Random-dopant threshold variance of a symmetric double-gate body

1. Premises and conventions

A semiconductor body fills 0 ≤ x ≤ t and has permittivity ε. Its two faces, at x = 0 and x = t, each have width W and length L. Each face is covered by the same insulator, of capacitance C per unit area, and by the same gate metal. The two gates are connected and carry the voltage V_G. The letter q denotes the positive elementary charge, and θ = k_B T/q is the thermal voltage at temperature T. The derivation rests on six premises.

(a) The side gates and the fields of source and drain are neglected, so the gates act through the two faces alone.

(b) The dopants are ionised acceptors of charge −q in a body that conducts by electrons. They are placed independently of each other with uniform mean density N, so the numbers in disjoint volumes are independent Poisson variables.

(c) The charge of each dopant is averaged over the plane parallel to the faces. A dopant at depth x′ thus becomes a sheet of charge −q/(WL) per unit area at x = x′, and the potential depends on x alone.

(d) In weak inversion the electron charge is omitted from the Poisson equation. The interfaces carry no random charge.

(e) The electrons follow Boltzmann statistics with a quasi-Fermi level that is constant across the body: n(x) = n_r exp[ψ(x)/θ], where ψ is the electrostatic potential and n_r is a constant.

(f) The potential is nearly flat: its variation across the body is small compared with θ, and the threshold shift is kept to first order in this variation.

The threshold voltage V_T is the gate voltage at which the electron number per unit face area, ∫n dx over the body, reaches a fixed value n_th. This value lies in weak inversion, so that premise (d) applies at threshold.

2. Threshold shift as a mean potential

Without body charge, the Poisson equation and the conditions at both faces are met by a constant potential ψ = V_G − V_FB, where V_FB is the common flat-band voltage. The Poisson equation is linear under premise (d), so with dopants

ψ(x) = V_G − V_FB + φ(x),   (1)

where φ is the potential of the dopant sheets with both gates grounded. A change of V_G therefore moves the whole body potential by the same amount.

Let ⟨f⟩ = (1/t)∫₀ᵗ f dx denote the average over depth. The threshold condition reads

n_r t exp[(V_T − V_FB)/θ] ⟨exp(φ/θ)⟩ = n_th.

Let V_T0 be the threshold of the body without dopants, for which the average equals 1. Division of the two conditions and a logarithm give

V_T − V_T0 = −θ ln⟨exp(φ/θ)⟩.   (2)

Write φ = ⟨φ⟩ + w with ⟨w⟩ = 0. The constant part leaves the average as a factor, so

V_T − V_T0 = −⟨φ⟩ − θ ln⟨exp(w/θ)⟩.   (3)

Since ⟨w⟩ = 0, the expansion of the last term begins at second order in w/θ. Premise (f) then gives

V_T − V_T0 = −⟨φ⟩.   (4)

This step requires a small w, while ⟨φ⟩ itself may have any size.

3. Mean potential of one sheet

For one dopant at depth x′ the Poisson equation is

ε φ″(x) = [q/(WL)] δ(x − x′).   (5)

Continuity of the electric displacement at the two faces, with grounded gates, requires

ε φ′(0) = C φ(0),  ε φ′(t) = −C φ(t).   (6)

The average ⟨φ⟩ follows from an auxiliary function g(x) that obeys the same face conditions (6) and

−ε g″(x) = 1/t.   (7)

Integration by parts gives

∫₀ᵗ (g φ″ − φ g″) dx = [g φ′ − φ g′]₀ᵗ.

At x = t the bracket is −(C/ε)gφ + (C/ε)φg = 0, and at x = 0 it vanishes in the same way. Insertion of (5) and (7) on the left yields

q g(x′)/(εWL) + ⟨φ⟩/ε = 0,  hence ⟨φ⟩ = −q g(x′)/(WL).   (8)

It remains to find g. Equation (7) and the mirror symmetry of the problem suggest

g(x) = A + x(t − x)/(2εt).

Its second derivative is −1/(εt), as (7) demands. Its slope is 1/(2ε) at x = 0 and −1/(2ε) at x = t, and its value at both faces is A. Both conditions (6) then reduce to 1/2 = C A, so

g(x) = 1/(2C) + x(t − x)/(2εt).   (9)

The solution is unique. The difference of two solutions would be a linear function a + bx with εb = Ca and εb = −C(a + bt). Elimination of b gives a(2 + Ct/ε) = 0, so a = b = 0.

By superposition, dopants at depths x₁, x₂, … shift the threshold by

V_T − V_T0 = [q/(WL)] Σᵢ g(xᵢ).   (10)

Each acceptor raises the threshold. Its effect is smallest at a face, where g = 1/(2C), and largest in the mid-plane, where g = 1/(2C) + t/(8ε).

4. Average over the random dopants

Divide the body into thin slices of thickness Δx at depths x_j. The number n_j of dopants in a slice is a Poisson variable, whose mean and variance are both N W L Δx, and different slices are independent. Equation (10) becomes

V_T − V_T0 = [q/(WL)] Σ_j g(x_j) n_j.

The mean of this sum, in the limit Δx → 0, is

mean(V_T − V_T0) = qN ∫₀ᵗ g dx = qN [t/(2C) + t²/(12ε)],   (11)

where ∫₀ᵗ x(t − x) dx = t³/2 − t³/3 = t³/6 was used. The variances of independent terms add, so

σ² = [q/(WL)]² Σ_j g(x_j)² N W L Δx → [q²N/(WL)] ∫₀ᵗ g² dx.   (12)

The square of (9) is

g² = 1/(4C²) + x(t − x)/(2εtC) + x²(t − x)²/(4ε²t²).

The last term needs the integral

∫₀ᵗ x²(t − x)² dx = t⁵(1/3 − 1/2 + 1/5) = t⁵/30.

The three terms of g² therefore integrate to t/(4C²), t²/(12εC) and t³/(120ε²). With the common factor t taken out, the variance of the threshold voltage is

σ² = [q²Nt/(WL)] · [1/(4C²) + t/(12εC) + t²/(120ε²)].   (13)

The area in the denominator is that of one face. The second gate enters through g: half of the inverse capacitance appears in (9) because the two insulators act in parallel.

5. Number and position of the dopants

The variance can be divided into a part from the random number of dopants and a part from their random depths. Let K be the number of dopants in the body, with mean and variance both equal to K̄ = NtWL. For fixed K the depths are independent and uniform, so by (10) the conditional mean and variance of the shift are

[q/(WL)] K⟨g⟩  and  [q/(WL)]² K(⟨g²⟩ − ⟨g⟩²).

The law of total variance adds the variance of the first to the mean of the second:

σ² = [q²Nt/(WL)] · [⟨g⟩² + (⟨g²⟩ − ⟨g⟩²)].   (14)

From (11), ⟨g⟩ = 1/(2C) + t/(12ε). Its square contains the first two terms of the second bracket in (13) in full, and the remainder is

⟨g²⟩ − ⟨g⟩² = (t²/ε²)(1/120 − 1/144) = t²/(720ε²).   (15)

The depth part is thus independent of the insulator capacitance. At fixed t, ε, N and face area, a larger C reduces the number part alone.

6. Bound on the first-order step

The term dropped between (3) and (4) can be bounded. Let R be the difference between the largest and the smallest value of φ in the body. Jensen's inequality gives ⟨exp(w/θ)⟩ ≥ 1, and Hoeffding's lemma for a variable of zero mean confined to an interval of length R gives ⟨exp(w/θ)⟩ ≤ exp[R²/(8θ²)]. Hence

0 ≤ θ ln⟨exp(w/θ)⟩ ≤ R²/(8θ).   (16)

For one sheet at x′, let D₁ and D₂ be the magnitudes of the displacement to its left and right. They satisfy D₁ + D₂ = q/(WL), and the potential at the sheet, reached from either gate, requires

D₁(1/C + x′/ε) = D₂[1/C + (t − x′)/ε].

With r = ε/C this gives D₂ = [q/(WL)](r + x′)/(t + 2r). The potential drop from the sheet to the right face is then

D₂(t − x′)/ε = q(r + x′)(t − x′)/[εWL(t + 2r)].

The two factors in the numerator have the fixed sum t + r, so their product is at most (t + r)²/4. The drop to the left face is the mirror image and has the same bound. The magnitude of φ falls from the sheet towards both faces, so the larger drop is the spread for one dopant. The spread of a sum is at most the sum of the spreads, and for K dopants

R ≤ Kq(t + r)²/[4εWL(t + 2r)].   (17)

7. Numerical illustration: a silicon nanosheet

Consider a silicon nanosheet of thickness t = 5 nm at 300 K, gated through its top and bottom faces, with the side gates neglected. Each face has W = 25 nm and L = 40 nm. The relative permittivity of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The acceptor density N = 10¹⁸ cm⁻³ and the insulator capacitance C = 0.035 F/m² per face are assumed, so the results are those of this model.

The mean number of dopants is K̄ = 5. By (10), one acceptor raises the threshold by 2.29 mV at a face and by 3.26 mV in the mid-plane. The mean shift (11) is 14.7 mV.

The three terms in the second bracket of (13) contribute the following shares of the variance:

1/(4C²): 60.3 %
t/(12εC): 34.0 %
t²/(120ε²): 5.74 %

The random depths, by (15), account for 0.956 % of the variance, and the random number accounts for the rest.

How far can a larger insulator capacitance reduce the standard deviation of the threshold voltage? The plot shows σ from (13) and the square roots of its number and depth parts against C, for the silicon nanosheet with t = 5 nm, W = 25 nm, L = 40 nm and N = 10¹⁸ cm⁻³ held fixed. The number part falls with C and levels off at large C, where it still exceeds the constant depth part of 0.644 mV, so σ levels off as well.

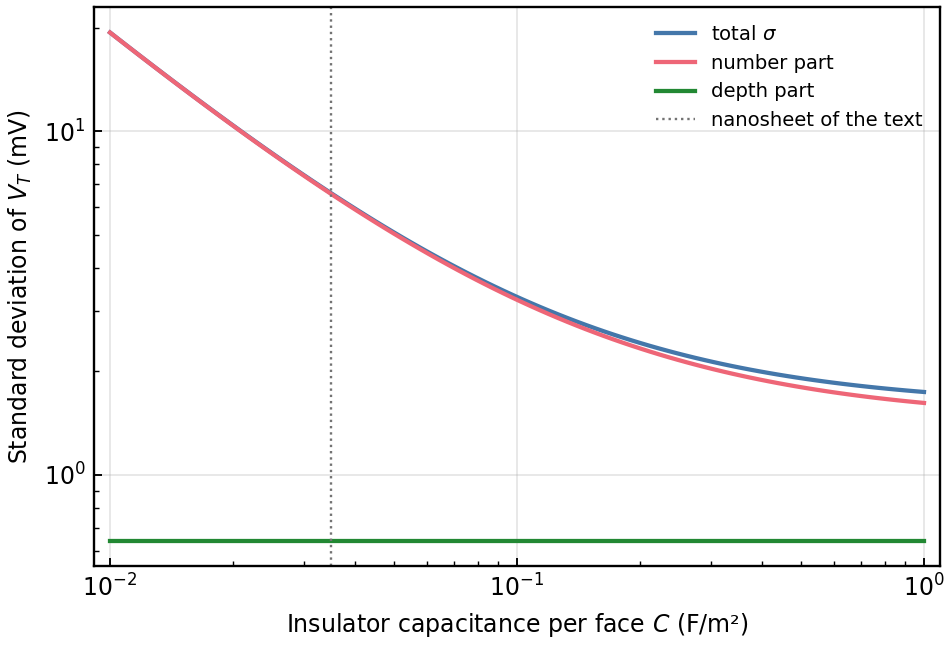

For an array with the mean number of dopants, (17) limits the spread of the potential across the body to 11.2 mV, which is below the thermal voltage θ = 25.9 mV. By (16), the first-order step then changes the threshold of such an array by at most 0.608 mV.

Equation (13) gives the standard deviation of the threshold voltage:

σ = 6.59 mV.